# Three-quarter-power growth of oxidation stacking faults

Dear colleague,

The length of an oxidation stacking fault grows as $t^{3/4}$ when three laws hold together: the climb rate follows the interstitial supersaturation, the supersaturation follows the square root of the oxidation rate, and the oxide grows parabolically. The six problems below derive these laws from stated premises, join them, restore the shrinkage term, and apply the result to a thick field oxide.

My conventions are these. $C_I$ is the concentration of silicon self-interstitials at the oxidizing interface, $C^*$ is its equilibrium value in perfect silicon, and $S=C_I/C^*$. The oxide thickness is $x$, and $v=dx/dt$ is the growth rate of the oxide. $L$ is the length of the fault along the silicon surface. The temperature $T$ is constant during a run, and $C_I$ has the same value all along the edge of the fault.

## Problem 1. From supersaturation to climb

An extrinsic fault is a half-disc of radius $R$ whose diameter lies along the surface, so that $L=2R$. It holds one extra layer with $\rho$ atoms per unit area and costs an energy $\gamma$ per unit area. Each unit length of its curved edge captures interstitials at the rate $\kappa C_I$ and emits them at a rate that does not depend on $C_I$. The interstitials are dilute, and the energy of the edge itself is left out. Find $dL/dt$.

**Solution.** Begin with the supersaturation $S_f$ at which the fault neither grows nor shrinks. A dilute interstitial carries the excess chemical potential $k_BT\ln S$ relative to an atom of the perfect crystal. When it joins the fault it becomes a crystal atom, but the fault area rises by $1/\rho$, which costs

$$\varepsilon=\frac{\gamma}{\rho}.$$

The two free energies balance at

$$k_BT\ln S_f=\varepsilon,\qquad S_f=e^{\varepsilon/k_BT}.$$

At this supersaturation capture equals emission, so the emission rate per unit length is $\kappa C^*S_f$. Because emission does not depend on $C_I$, it keeps this value at every other $S$. The net capture per unit length is therefore $\kappa C^*(S-S_f)$.

Now count atoms. The layer contains $\rho\pi R^2/2$ atoms, and the curved edge has length $\pi R$. Hence

$$\rho\,\pi R\,\frac{dR}{dt}=\pi R\,\kappa C^*(S-S_f).$$

The factor $\pi R$ cancels, so the climb rate does not depend on the size of the fault. With $L=2R$,

$$\frac{dL}{dt}=K\left[(S-1)-s\right],\qquad K=\frac{2\kappa C^*}{\rho},\qquad s=e^{\varepsilon/k_BT}-1.$$

The first term is driven by injection. The second is shrinkage: with $S=1$, as in an anneal without injection, the fault shortens at the constant rate $Ks$. Dropping $s$ leaves a climb rate proportional to $S-1$.

## Problem 2. From oxidation rate to supersaturation

Let the oxide contain $N$ silicon atoms per unit volume, and let oxidation release a fraction $\theta$ of the atoms it consumes as interstitials. Kinks at the interface, with areal density $m$, reabsorb interstitials at the net rate $q(C_I-C^*)$ per kink. Oxidation creates $\alpha v$ kinks per unit area and time, and kinks annihilate in pairs at the rate $\beta m^2$. Both populations follow $v$ without delay, and the flux of interstitials into the bulk is left out of the interface balance. Find how $S-1$ depends on $v$.

**Solution.** The kink balance comes first:

$$\alpha v=\beta m^2,\qquad m=\left(\frac{\alpha v}{\beta}\right)^{1/2}.$$

Faster oxidation thus provides more sinks as well as more interstitials. The interstitial balance reads

$$\theta N v=q\,m\,C^*(S-1).$$

Inserting $m$ removes half a power of $v$:

$$S-1=\frac{\theta N}{qC^*}\left(\frac{\beta}{\alpha}\right)^{1/2}v^{1/2}.$$

All constants combine into one velocity:

$$S-1=\left(\frac{v}{v_s}\right)^{1/2},\qquad v_s=\frac{\alpha}{\beta}\left(\frac{qC^*}{\theta N}\right)^2.$$

Thus $v_s$ is the oxidation rate at which $S-1=1$.

The exponent records how the sinks respond. If $m$ were fixed, the same interstitial balance would give $S-1\propto v$. If $m\propto v^{1-n}$, it gives $S-1\propto v^n$. The square-root law is the case $n=1/2$, which here comes from pairwise annihilation of kinks.

## Problem 3. From parabolic growth to oxidation rate

Oxidant diffuses through the oxide with diffusivity $D$. Its concentration is $C_0$ at the outer surface and zero at the silicon interface, and the profile between them is steady. A unit volume of oxide takes up $N_1$ oxidant molecules. The oxide has thickness $x_i$ at $t=0$. Find $v$ as a function of thickness and of time.

**Solution.** A steady profile without losses inside the oxide is linear, so the flux is $DC_0/x$. Equating it to the uptake gives

$$\frac{DC_0}{x}=N_1\frac{dx}{dt}.$$

Multiplication by $2x/N_1$ and integration from $x_i$ yield

$$x^2=x_i^2+Bt,\qquad B=\frac{2DC_0}{N_1}.$$

Differentiation then gives

$$v=\frac{B}{2x}=\frac{B}{2\sqrt{x_i^2+Bt}}.$$

For $x_i=0$ this becomes $v=\tfrac12(B/t)^{1/2}$. A fourfold time doubles the thickness and halves the rate.

## Problem 4. The growth exponent

Take $x_i=0$, $L(0)=0$ and the injection law $S-1=(v/v_s)^n$ with $0\le n<2$. Leave out the shrinkage term. Find $L(t)$, and then $L$ as a function of oxide thickness.

**Solution.** Define the time at which the oxidation rate has fallen to $v_s$:

$$\tau=\frac{B}{4v_s^2}.$$

Problem 3 then reads $v/v_s=(\tau/t)^{1/2}$, and the supersaturation is

$$S-1=\left(\frac{\tau}{t}\right)^{n/2}.$$

The climb law of Problem 1 without $s$ integrates to

$$L=K\int_0^t\left(\frac{\tau}{t'}\right)^{n/2}dt'=\frac{K\,\tau^{n/2}}{1-n/2}\,t^{\,1-n/2}.$$

The supersaturation diverges at $t=0$ for $n>0$, but the integral converges because $n/2<1$. For the square-root injection law,

$$\boxed{L=\tfrac43\,K\,\tau^{1/4}\,t^{3/4}}$$

The prefactor has a direct meaning. Since $(\tau/t)^{1/4}$ is the value of $S-1$ at time $t$, the formula can be written $L=\tfrac43K(S-1)t$. The mean climb rate since the start is four thirds of the present one.

Substituting $t=x^2/B$ removes the clock:

$$L\propto x^{2-n},\qquad L\propto x^{3/2}\quad\text{for }n=\tfrac12.$$

At fixed temperature and ambient, two measured lengths therefore test the injection law:

| Injection exponent $n$ | Growth in time | Growth with thickness | Factor in $L$ when $x$ doubles |
|---|---|---|---|
| 0 | $t$ | $x^2$ | 4 |
| 1/2 | $t^{3/4}$ | $x^{3/2}$ | $2^{3/2}$ |
| 1 | $t^{1/2}$ | $x$ | 2 |

## Problem 5. What shrinkage does to the exponent

Restore the term $-Ks$ with $s>0$, keeping $n=1/2$, $x_i=0$ and $L(0)=0$. Find the condition under which shrinkage removes less than a fraction $\delta$ of the driven length. Find also the injection exponent you would infer from the local slope of $\ln L$ against $\ln t$ if you ignored shrinkage.

**Solution.** The new term integrates to $-Kst$:

$$L=K\left[\tfrac43\tau^{1/4}t^{3/4}-st\right].$$

Compare the two rates in the climb law through their ratio

$$u=\frac{s}{S-1}=s\left(\frac{t}{\tau}\right)^{1/4}.$$

Factoring out the driven length gives

$$L=\tfrac43K\tau^{1/4}t^{3/4}\left(1-\tfrac34u\right).$$

The lost fraction is $3u/4$, so the condition is

$$S-1>\frac{3s}{4\delta}.$$

For $\delta=1/20$ this requires $S-1>15s$ at the end of the run. Since $S-1$ falls with time, the condition then holds earlier in the run as well.

For the slope, use $du/d\ln t=u/4$:

$$p=\frac{d\ln L}{d\ln t}=\frac34-\frac{3u/16}{1-3u/4}=\frac34\,\frac{1-u}{1-3u/4}.$$

If you ignore shrinkage, you read the injection exponent from $p=1-n/2$, so you infer

$$n_{\rm app}=2(1-p)=\frac{1/2}{1-3u/4}.$$

While the fault has positive length, $n_{\rm app}$ lies above the true value $1/2$. Shrinkage thus mimics a steeper injection law.

The same formula shows the later course of a run. The climb rate vanishes at $u=1$, that is at $t_p=\tau/s^4$, where the length has its maximum $Kst_p/3$. The fault then shortens and disappears at $u=4/3$, or $t=(4/3)^4t_p$. The three-quarter power is the limit $u\to0$ of this curve.

Early in the run the full length stays close to the straight line of the three-quarter power, then it bends away, peaks at $t=t_p$ and drops steeply. The logarithmic axes show $L/(Kst_p)$ against $t/t_p$ with and without the shrinkage term, for $n=1/2$, $x_i=0$ and $L(0)=0$. In these scaled variables the curves are the same for all positive constants $K$, $\tau$ and $s$.

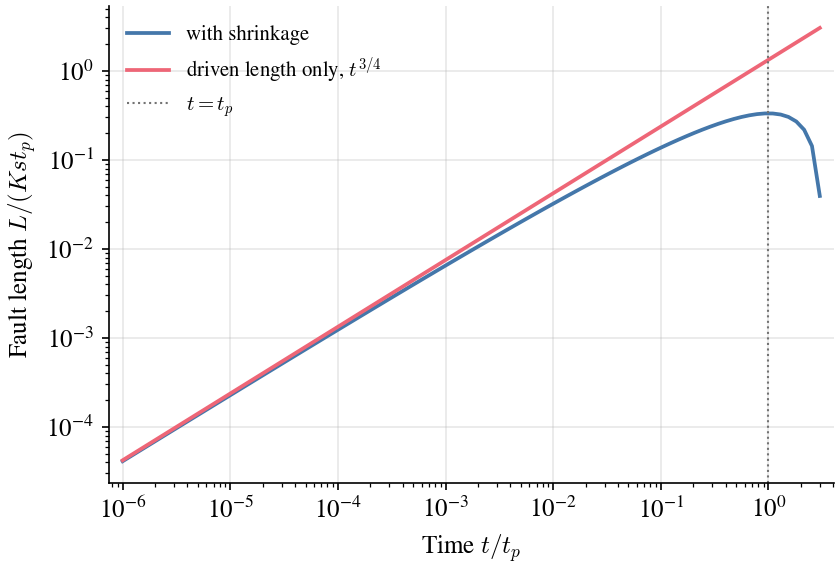

## Problem 6. Faults under a thick field oxide

A field oxidation at 1373 K starts from a pad oxide of 30 nm. Three runs end at total thicknesses of 500, 1000 and 2000 nm. Faults start with zero length when the field step starts, and $t$ counts from that moment. The premises of Problems 1 to 3 hold throughout.

Use a model system with these assumed parameters: $B=$ 140 nm²/s, $v_s=$ 0.003 nm/s, $K=$ 0.3 nm/s and $\varepsilon=$ 20 meV. Find the fault lengths, and decide whether the three-quarter power describes them.

**Solution.** The pad makes thickness the convenient variable. With $dt=dx/v$ and $v=B/(2x)$, the driven length is

$$L_d=K\int_{x_i}^{x}\left(\frac{v}{v_s}\right)^{1/2}\frac{dx'}{v}=K\int_{x_i}^{x}\left(\frac{2x'}{Bv_s}\right)^{1/2}dx',$$

where $v$ is taken at $x'$. The integral gives

$$L_d=\frac{2K}{3}\left(\frac{2}{Bv_s}\right)^{1/2}\left(x^{3/2}-x_i^{3/2}\right).$$

The duration of the field step and the full length are

$$t=\frac{x^2-x_i^2}{B},\qquad L=L_d-Kst.$$

To see the time law, set $t_i=x_i^2/B$, the time that parabolic growth would need to form the pad. Then

$$L_d=\tfrac43K\tau^{1/4}\left[(t+t_i)^{3/4}-t_i^{3/4}\right],$$

which reduces to the boxed result for $t_i=0$.

At the run temperature the assumed fault energy per atom gives $s=$ 0.184. The supersaturation at the end of each run follows from $S-1=[B/(2xv_s)]^{1/2}$:

| Final oxide (nm) | Duration (s) | Final $S-1$ | $L_d$ (µm) | $L$ (µm) |
|---|---|---|---|---|
| 500 | 1780 | 6.83 | 4.81 | 4.71 |
| 1000 | 7140 | 4.83 | 13.7 | 13.3 |
| 2000 | 28565 | 3.42 | 39.0 | 37.4 |

Check shrinkage first. It removes the fraction $Kst/L_d$, which is 2.0 %, 2.9 % and 4.1 % for the three runs. Each value is below one twentieth.

Check the pad next. It lowers the driven length by the fraction $(x_i/x)^{3/2}$. For the 1000 nm oxide this is 0.52 %.

Now extract the exponent as you would from measured lengths. Between the two thicker oxides,

$$p=\frac{\ln(L_2/L_1)}{\ln(t_2/t_1)},$$

where index 1 denotes the 1000 nm run and index 2 the 2000 nm run. The driven lengths alone give $p=$ 0.752, slightly above $3/4$. With $s=0$ and $t_i=0$ the slope would be exactly $3/4$, so this excess comes from the pad. The full lengths give $p=$ 0.743, below $3/4$, because shrinkage outweighs the pad in this interval. The inferred injection exponent is $2(1-p)=$ 0.513.

The model's field-oxide faults therefore follow the three-quarter power to within two hundredths in the exponent. Doubling the oxide from 1000 to 2000 nm multiplies their length by 2.80, against $2^{3/2}=$ 2.83 from the pure power law. A linear injection law, without pad and shrinkage, would give a factor of 2. Thus the length ratio between these two runs separates the two injection laws without a value for $K$, provided that the pad and shrinkage corrections are as small as in this model.